Threshold of a germanium pMOSFET from tangents that disagree

1. The readings and the question

I want the threshold voltage, the mobility attenuation coefficient and the gain factor of a germanium p-channel MOSFET with a high-k gate dielectric, from five points of its transfer characteristic at small drain bias. The readings are made for this exercise and rounded as data are. No tabulated property of germanium or of the dielectric enters, and what I infer belongs to the model device defined below.

Source and body are tied together. To work with positive quantities I write U = −V_GS and V = −V_DS, and I count the hole current I as positive from source to drain. The transconductance is g = ∂I/∂U at fixed V. The signed threshold Vₜ is the value of V_GS at threshold, and Uₜ = −Vₜ.

The gate has width W = 10 μm, length L = 1 μm and capacitance per area C = 2.0 μF/cm². The drain bias is V = 50 mV. At each gate voltage g is read separately from I, as a small-signal response. Subscripts 1 to 5 number the readings.

Reading    U (V)    I (μA)    g (μA/V)
1    0.60    48.7    165.1
2    0.75    71.6    142.9
3    0.90    91.7    123.5
4    1.05    108.9    109.0
5    1.20    124.3    96.3

Each current has a relative standard uncertainty ε_I = 0.2% and each transconductance ε_g = 0.5%, rounding included. I take these ten errors as independent, and the voltages, the dimensions and C as free of error. Uncertainties are propagated to first order.

2. The model

I assume drift transport in a strongly inverted, gradual channel, with no leakage and no series resistance until sections 6 and 7. Both C and Uₜ are independent of bias, so any charge trapped in the dielectric or at its interface with the germanium is taken to stay fixed during the sweep.

Where the channel potential lies φ below that of the source, the hole charge per area is C(U − Uₜ − φ), and φ runs from 0 to V. The average of this charge over φ is Cx, with the overdrive

x = U − Uₜ − V/2.

I take the mobility to be uniform along the channel and equal to μ = μ₀/(1 + θx), with constants μ₀ and θ ≥ 0. With y the distance from the source, the drift current obeys I dy = WμC(U − Uₜ − φ) dφ. Integration from source to drain gives

I = βVx/(1 + θx),   β = μ₀CW/L.   (1)

The charge has to remain positive at the drain end, so the range of (1) is x > V/2. The three unknowns are Uₜ, θ and β.

3. Where a tangent cuts the voltage axis

Differentiating (1), and then dividing the current by its slope, I get

g = βV/(1 + θx)²,   r ≡ I/g = x(1 + θx).   (2)

For θ > 0 the transconductance falls monotonically with x, so the model has no peak of g that would single out one tangent. I draw the tangent at an arbitrary overdrive x₀, that is, at U₀ = Uₜ + V/2 + x₀. It reaches zero current a distance r to the left of U₀, at

U₀ − x₀(1 + θx₀) = Uₜ + V/2 − θx₀².

Linear extrapolation subtracts V/2 from this intercept and calls the rest the threshold. I call it the apparent threshold A:

A = U₀ − V/2 − r = Uₜ − θx₀².   (3)

After the V/2 correction the extracted Uₜ is therefore still too low by θx₀². In signed terms the extracted threshold of the p-channel device is −A = Vₜ + θx₀², too positive by that amount. The gain factor has dropped out.

Errors δI and δg in one reading change its apparent threshold by

δA = −δr = −r(δI/I − δg/g).   (4)

The standard uncertainty of A is thus σ = εr, with ε = √(ε_I² + ε_g²) = 0.54%. The five tangents give:

Reading    r (mV)    A (mV)    σ (mV)
1    295.0    280.0    1.6
2    501.0    224.0    2.7
3    742.5    132.5    4.0
4    999.1    25.9    5.4
5    1290.8    -115.8    7.0

For θ = 0 all five values of A would agree within their errors. The first and last differ by 396 mV, which is 56 times the standard uncertainty of that difference, so I reject θ = 0. The last value is even negative: taken as the threshold, it would describe a channel that is already inverted at zero gate bias.

4. Inverting the readings

I cannot subtract the bias θx₀² directly, since θ is unknown and x₀ contains the unknown threshold. Two tangents supply two equations for these two unknowns. I use the outer readings and keep the three inner ones as a check.

The difference of the outer overdrives is known without the threshold: Δ = x₅ − x₁ = U₅ − U₁ = 0.60 V. By (2), r₁ − x₁ = θx₁² and r₅ − x₅ = θx₅². Eliminating θ gives (r₁ − x₁)x₅² = (r₅ − x₅)x₁². When I insert x₅ = x₁ + Δ the cubic terms cancel and leave

(r₅ − r₁ + Δ)x₁² − Δ(2r₁ − Δ)x₁ − r₁Δ² = 0.

The data have r₅ > r₁ > 0, so the product of the two roots is negative. One root is positive, and the range of (1) selects it:

x₁ = Δ(2r₁ − Δ + S)/[2(r₅ − r₁ + Δ)],   S = √(Δ² + 4r₁r₅).   (5)

The definition of x and the difference of (3) between the two readings then give

Uₜ = U₁ − V/2 − x₁,   θ = (A₁ − A₅)/(x₅² − x₁²).   (6)

With S = 1.372 V I find x₁ = 256.1 mV and x₅ = 856.1 mV, hence Uₜ = 318.9 mV and θ = 0.593 V⁻¹. The smallest overdrive exceeds V/2, so all five readings lie in the range of (1).

For β I use the combination of (1) and (2) from which θ cancels, Y ≡ I/√g = x√(βV). Its difference between the outer readings is free of the threshold as well:

β = (Y₅ − Y₁)²/(VΔ²).   (7)

Here Y₁ = 3.790 and Y₅ = 12.67 in units of √(μA·V). This gives β = 4.38 mA/V² and μ₀ = βL/(CW) = 219 cm²/(V·s).

Now I can evaluate the bias of every tangent and add it back:

Reading    x (mV)    θx² (mV)    A + θx² (mV)
1    256.1    38.9    318.9
2    406.1    97.8    321.8
3    556.1    183.4    315.9
4    706.1    295.7    321.6
5    856.1    434.7    318.9

The outer entries of the last column equal Uₜ by construction. The inner readings did not enter (5) to (7), and each of their entries lies within twice its own σ of Uₜ. Put back into (1) and (2), the three parameters reproduce the five currents with a largest deviation of 0.20% and the five transconductances with a largest deviation of 0.53%. Both are less than twice the stated uncertainties.

How far does the apparent threshold stray from Uₜ as the tangent point moves up the characteristic? I plot A from (3) against U₀ at V = 50 mV, with Uₜ = 318.9 mV and θ = 0.593 V⁻¹, together with the values from the five tangents. The parabola passes through the outer readings by construction, the inner ones follow it, and its distance below the horizontal line at Uₜ is the bias θx₀², which grows from 38.9 mV at the first reading to 434.7 mV at the last.

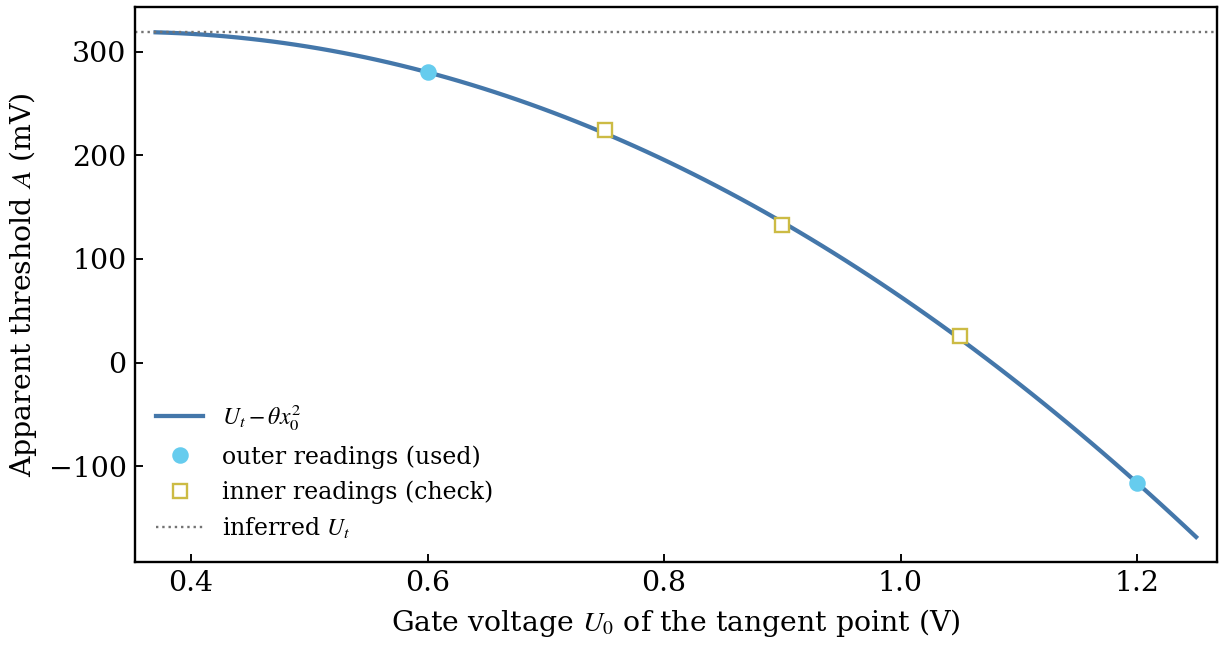

5. How random errors carry through

I vary (3) at fixed gate voltage. Since δx = −δUₜ, each reading obeys

δAᵢ = aᵢ δUₜ − xᵢ² δθ,   aᵢ = 1 + 2θxᵢ.

Solving the pair for readings 1 and 5 brings in the denominator

a₁x₅² − a₅x₁² = Δ(x₁ + x₅ + 2θx₁x₅).

Inserting r = x(1 + θx) into Δ² + 4r₁r₅ gives the square of the last bracket. That bracket is therefore S, and

δUₜ = (x₅² δA₁ − x₁² δA₅)/(ΔS),
δθ = (a₅ δA₁ − a₁ δA₅)/(ΔS).   (8)

Both expressions have Δ in the denominator, so the random errors diverge as the two tangent points merge. For my readings an error in A₁ enters the threshold with weight 0.890, and an error in A₅ with weight −0.080. As the two errors are independent, their contributions add in quadrature:

σ(Uₜ) = √(x₅⁴σ₁² + x₁⁴σ₅²)/(ΔS) = 1.5 mV,
σ(θ) = √(a₅²σ₁² + a₁²σ₅²)/(ΔS) = 0.012 V⁻¹.

The lower reading supplies the larger share of the variance of Uₜ, 87%, and the upper reading the larger share of the variance of θ, 89%. The two estimates share their errors, with correlation coefficient

ρ = (x₅²a₅σ₁² + x₁²a₁σ₅²)/[Δ²S² σ(Uₜ) σ(θ)] = 0.65.

The sign is positive because, by (8), an error in either reading moves Uₜ and θ in the same direction.

For the gain factor, (7) gives δβ/β = 2(δY₅ − δY₁)/(Y₅ − Y₁), with δY/Y = δI/I − δg/(2g) at each reading. Hence

σ(β)/β = 2√(ε_I² + ε_g²/4) √(Y₁² + Y₅²)/(Y₅ − Y₁) = 0.95%,

and μ₀ has the same relative uncertainty.

The least biased of the five tangents, the first, misses Uₜ by 38.9 mV, or 26 times σ(Uₜ). To see whether a single tangent at lower overdrive would do, I compare its bias θx₀² with its random error εx₀(1 + θx₀). The bias is the larger of the two when

x₀ > ε/[θ(1 − ε)] = 9.1 mV.

This limit lies below V/2. At the stated precision, every single tangent within the range of (1) therefore has a bias larger than its standard uncertainty.

6. Errors common to all readings

A common offset in the gate voltages leaves r₁, r₅ and Δ unchanged. By (5) to (7) it passes in full into Uₜ and leaves θ and β alone. A calibration factor common to I and g cancels in r, so it multiplies β and leaves Uₜ and θ alone.

A mismatch between the two calibrations does not cancel. Suppose every g is read as its true value divided by 1 + η. Then β and each r are multiplied by 1 + η, so δAᵢ = −ηrᵢ, and (8) reduces to

δUₜ = −ηx₁x₅/S,
δθ = η[1 + θ(x₁ + x₅) + 2θ²x₁x₅]/S.

An assumed mismatch η = 1% shifts Uₜ by −1.6 mV and θ by 0.013 V⁻¹.

Next I let a drain junction leakage I_L, independent of gate voltage, add to each current. It leaves g unchanged. With ℓ = I_L/(βV), the sum can be rearranged as

I + I_L = β′Vx′/(1 + θ′x′),

where x′ = x + ℓ/(1 + θℓ), θ′ = θ(1 + θℓ) and β′ = β(1 + θℓ)². This has the form of (1) again, so the check against the inner readings cannot reveal such a leakage. To first order in ℓ the inferred parameters move by δUₜ = −ℓ and δθ = θ²ℓ. An assumed I_L = 0.5 μA gives δUₜ = −2.3 mV and δθ = 8.0 × 10⁻⁴ V⁻¹. For these assumed values, the threshold shifts from mismatch and from leakage are each smaller in magnitude than a tenth of the bias of the first tangent.

7. What the inferred θ contains

Finally I allow a constant series resistance R, half at the source and half at the drain, and call the attenuation coefficient of the channel itself θ₀. I keep Uₜ independent of bias. The channel then sees the gate drive U − IR/2 and the drain bias V − IR. Its overdrive is

(U − IR/2) − Uₜ − (V − IR)/2 = x,

the same as before. Equation (1) for the channel becomes I(1 + θ₀x) = βx(V − IR), with the solution

I = βVx/[1 + (θ₀ + βR)x].

Every step above therefore holds with θ = θ₀ + βR. The inferred Uₜ and β keep their meaning, and the resistance adds βRx₀² to the bias of a tangent. These readings fix the sum θ₀ + βR and cannot separate its terms. With θ₀ ≥ 0, the central values bound the resistance by R ≤ θ/β = 136 Ω.

With matched calibrations and no leakage, the parameters of the model device and their standard uncertainties are

Vₜ = −Uₜ = -318.9 ± 1.5 mV,
θ = 0.593 ± 0.012 V⁻¹,
β = 4.38 ± 0.04 mA/V²,
μ₀ = 219 ± 2 cm²/(V·s).